# Linear intermetallic growth across a single Sn grain

Cu can leave one side of a solder joint, cross the Sn, and form a compound at a Ni pad on the other side. Below, the growth rate of that compound is derived from the flux through one Sn grain, whose orientation enters through the diffusivity tensor.

## Premises and conventions

The coordinate $z$ runs along the joint normal, from the Cu side at $z=0$ to the Ni side at $z=H$. The concentration $c$ counts dissolved Cu atoms per volume of Sn.

1. **Geometry.** The Sn is one tetragonal crystal, modelled as a slab of height $H$ without lateral bounds. All amounts are taken per unit pad area.
2. **Transport.** Cu moves by Fick's law, $J_i=-\sum_j D_{ij}\,\partial c/\partial x_j$, with a symmetric tensor $D_{ij}$ that does not depend on position or concentration. Cu is neither created nor trapped inside the Sn.
3. **Boundaries.** The concentrations are held at $c_1$ on the Cu side and at $c_2<c_1$ on the Ni side. The drop is $\Delta c=c_1-c_2$.
4. **Capture.** Every Cu atom that arrives at $z=H$ enters the compound there. The other atoms that the compound needs are available.
5. **Compound.** One formula unit contains $m$ Cu atoms and occupies the volume $V_c$. The layer is flat and dense.
6. **Fixed height.** $H$ stays constant while the compound grows. A later section replaces this premise.

The angle $q$ lies between the crystal's $c$-axis and the joint normal. Thus $q=0$ means that the $c$-axis points straight across the joint.

## Step 1: The diffusivity tensor in crystal axes

Let axes 1 and 2 be the two equivalent $a$-axes and axis 3 the $c$-axis. Tetragonal symmetry requires that the tensor be unchanged by a quarter turn about axis 3, which sends $\mathbf e_1\to\mathbf e_2$ and $\mathbf e_2\to-\mathbf e_1$. This has three consequences:

- $D_{11}=D_{22}$. Call this value $D_a$.
- $D_{12}=-D_{21}$. Since the tensor is symmetric, both vanish.
- $D_{13}=D_{23}$ and $D_{23}=-D_{13}$. Both therefore vanish.

With $D_{33}=D_c$, the tensor is diagonal with entries $D_a,D_a,D_c$, both values being positive. If $\hat{\mathbf c}$ is the unit vector along the $c$-axis, the same tensor reads, in any axes,

$$
D_{ij}=D_a\,\delta_{ij}+(D_c-D_a)\,\hat c_i\hat c_j .
$$

Indeed, this expression multiplies a vector along $\hat{\mathbf c}$ by $D_c$ and a vector perpendicular to it by $D_a$.

## Step 2: The component along the joint normal

Choose the lateral axis $x$ so that the $c$-axis lies in the $xz$ plane. Then $\hat{\mathbf c}=(\sin q,\,0,\,\cos q)$, and the normal component is

$$
D_n\equiv D_{zz}=D_a+(D_c-D_a)\cos^2 q
=D_a\sin^2 q+D_c\cos^2 q .
$$

There is also an off-diagonal component,

$$
D_{xz}=(D_c-D_a)\sin q\cos q .
$$

It drives a sideways flux when the concentration varies along $z$. The next step shows how this flux enters the balance.

## Step 3: The steady flux

The boundary concentrations are the same at every lateral position. Shifting a bounded solution sideways therefore gives another solution with the same boundary data. Since the solution is unique, $c$ depends on $z$ alone in the steady state.

The sideways flux $J_x=-D_{xz}\,dc/dz$ then has no variation along $x$. It carries equal amounts into and out of each volume element and drops out of the balance. Conservation of Cu leaves

$$
\frac{dJ_z}{dz}=-D_n\frac{d^2c}{dz^2}=0 .
$$

The profile is a straight line. The two boundary values fix it:

$$
c(z)=c_1-\Delta c\,\frac{z}{H},
\qquad
J_z=-D_n\frac{dc}{dz}=\frac{D_n\,\Delta c}{H}.
$$

This flux is positive, so Cu moves from the Cu side to the Ni side.

## Step 4: From flux to compound thickness

During a time $dt$, the number of Cu atoms captured per unit area is $J_z\,dt$. These atoms complete $J_z\,dt/m$ formula units, which occupy a volume $V_cJ_z\,dt/m$ per unit area. A volume per unit area is a thickness, so the added thickness $h$ obeys

$$
\frac{dh}{dt}=\frac{V_c}{m}J_z .
$$

If the steady profile is present at $t=0$, the right-hand side is constant. Integration from $h(0)=0$ gives

$$
\boxed{\,h(t)=\frac{V_c\,\Delta c}{m\,H}
\left(D_a\sin^2 q+D_c\cos^2 q\right)t\,}
$$

Here $h$ is the thickness added to any compound already present at the Ni pad. If $c$ is given in moles per volume, the same formula holds with $V_c$ as the volume per mole of formula units.

The dependence on orientation follows by differentiation:

$$
\frac{dh}{dq}=-\frac{V_c\,\Delta c\,t}{mH}(D_c-D_a)\sin 2q .
$$

For $D_c>D_a$, the thickness falls steadily as the $c$-axis tilts from the normal into the pad plane. The ratio of the two end values is $D_c/D_a$.

## Step 5: The start-up delay

Suppose instead that the Sn starts at the uniform concentration $c_2$, and that the Cu side is raised to $c_1$ at $t=0$. The concentration again depends on $z$ and $t$ alone, and it obeys $\partial c/\partial t=D_n\,\partial^2c/\partial z^2$. Define the weighted content

$$
S(t)=\int_0^H z\,(c-c_2)\,dz .
$$

Differentiating under the integral and integrating by parts gives

$$
\frac{dS}{dt}=D_n\left[z\frac{\partial c}{\partial z}-c\right]_0^H
=-H\,J_z(H,t)+D_n\Delta c .
$$

Let $N(t)$ be the number of Cu atoms captured per unit area up to time $t$. Since $S(0)=0$, integration over time yields

$$
N(t)=\frac{D_n\Delta c}{H}\,t-\frac{S(t)}{H}.
$$

By the maximum principle for the diffusion equation, $c$ stays between $c_2$ and the steady straight line. Hence $S$ lies between zero and its steady value,

$$
0\le S(t)\le \Delta c\int_0^H z\left(1-\frac zH\right)dz=\frac{\Delta c\,H^2}{6}.
$$

As the profile approaches the straight line, $S$ approaches the upper bound. The growth then follows the boxed law with $t$ replaced by $t-\tau$, where

$$
\tau=\frac{H^2}{6D_n}.
$$

Multiplying the largest shortfall in captured atoms by $V_c/m$ gives the largest shortfall in thickness,

$$
\delta h=\frac{V_c\,\Delta c\,H}{6m}.
$$

It does not depend on the grain orientation: a faster grain has a shorter delay but a proportionally higher growth rate.

## Step 6: The effect of Sn consumption

Now replace the fixed-height premise. Let each unit of compound thickness consume a Sn height $\beta$ at the Ni side, while the Cu-side boundary stays in place. The remaining Sn height is $H-\beta h$, with $H$ now denoting the initial height. Assume that the flux has its steady value for the current height at each moment, and that this flux supplies all the Cu for the compound.

With $K=V_c\Delta c\,D_n/m$, the growth equation becomes

$$
\frac{dh}{dt}=\frac{K}{H-\beta h}.
$$

Separating the variables and integrating from $h(0)=0$ gives

$$
Hh-\frac{\beta h^2}{2}=Kt .
$$

Write $h_0=Kt/H$ for the thickness from the linear law. The root that starts at zero is

$$
h=\frac{H}{\beta}\left(1-\sqrt{1-\frac{2\beta h_0}{H}}\right),
\qquad 2\beta h_0<H .
$$

Dividing the integrated equation by $H$ also gives $h=h_0+\beta h^2/(2H)$. Within this model, the linear law thus underestimates the thickness, because the path for Cu becomes shorter as Sn is consumed.

## Numerical illustration: a joint aged at 150 °C

Take a model joint with $H=$ 10 µm, aged for 36000 s at 150 °C. The $c$-axis is tilted by 30 degrees from the normal. The following parameters are assumed for the model at this temperature:

| Assumed parameter | Value |
|---|---|
| $D_a$ | 2 × 10⁻⁷ cm²/s |
| $D_c$ | 10⁻⁵ cm²/s |
| $\Delta c$ | 10¹⁶ cm⁻³ |
| $V_c$ | 0.2 nm³ per formula unit |
| $m$ | 6 |
| $\beta$ | 0.8 |

The normal diffusivity is $D_n=$ 7.55 × 10⁻⁶ cm²/s, and the steady flux is $J_z=$ 7.55 × 10¹³ cm⁻² s⁻¹. The linear law then gives an added thickness of **0.906 µm**.

Changing the orientation alone gives:

| Orientation of the $c$-axis | Added thickness from the linear law |
|---|---|
| along the joint normal | 1.20 µm |
| tilted by 30 degrees | 0.906 µm |
| in the pad plane | 0.0240 µm |

The thickest and thinnest layers differ by a factor of 50.

For the tilted grain, the start-up delay is $\tau=$ 0.0221 s. The largest thickness shortfall is 5.56 × 10⁻⁴ nm for all three orientations, which is less than one thousandth of the smallest thickness in the table.

With Sn consumption included, the tilted grain gives 0.941 µm, which is 3.91 percent more than the linear law. These thicknesses belong to the model joint, since they rest on the assumed parameters.

The plot below shows the added thickness after 36000 s against the tilt $q$, with the initial height $H=$ 10 µm and the assumed parameters held fixed. Both curves fall steadily as the $c$-axis tilts from the normal into the pad plane. The correction for Sn consumption is largest for the thickest layer and fades as the layer gets thinner.

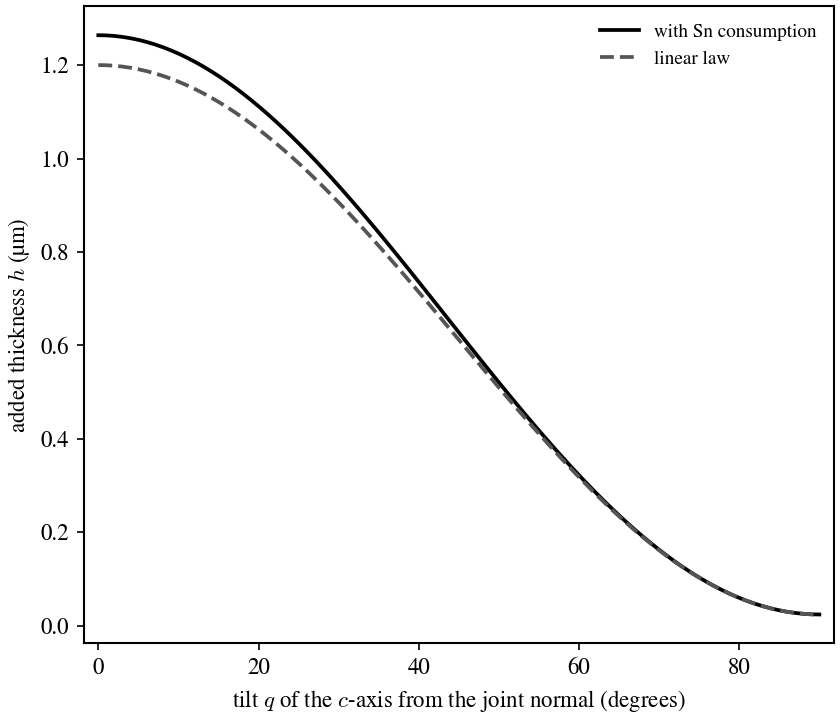

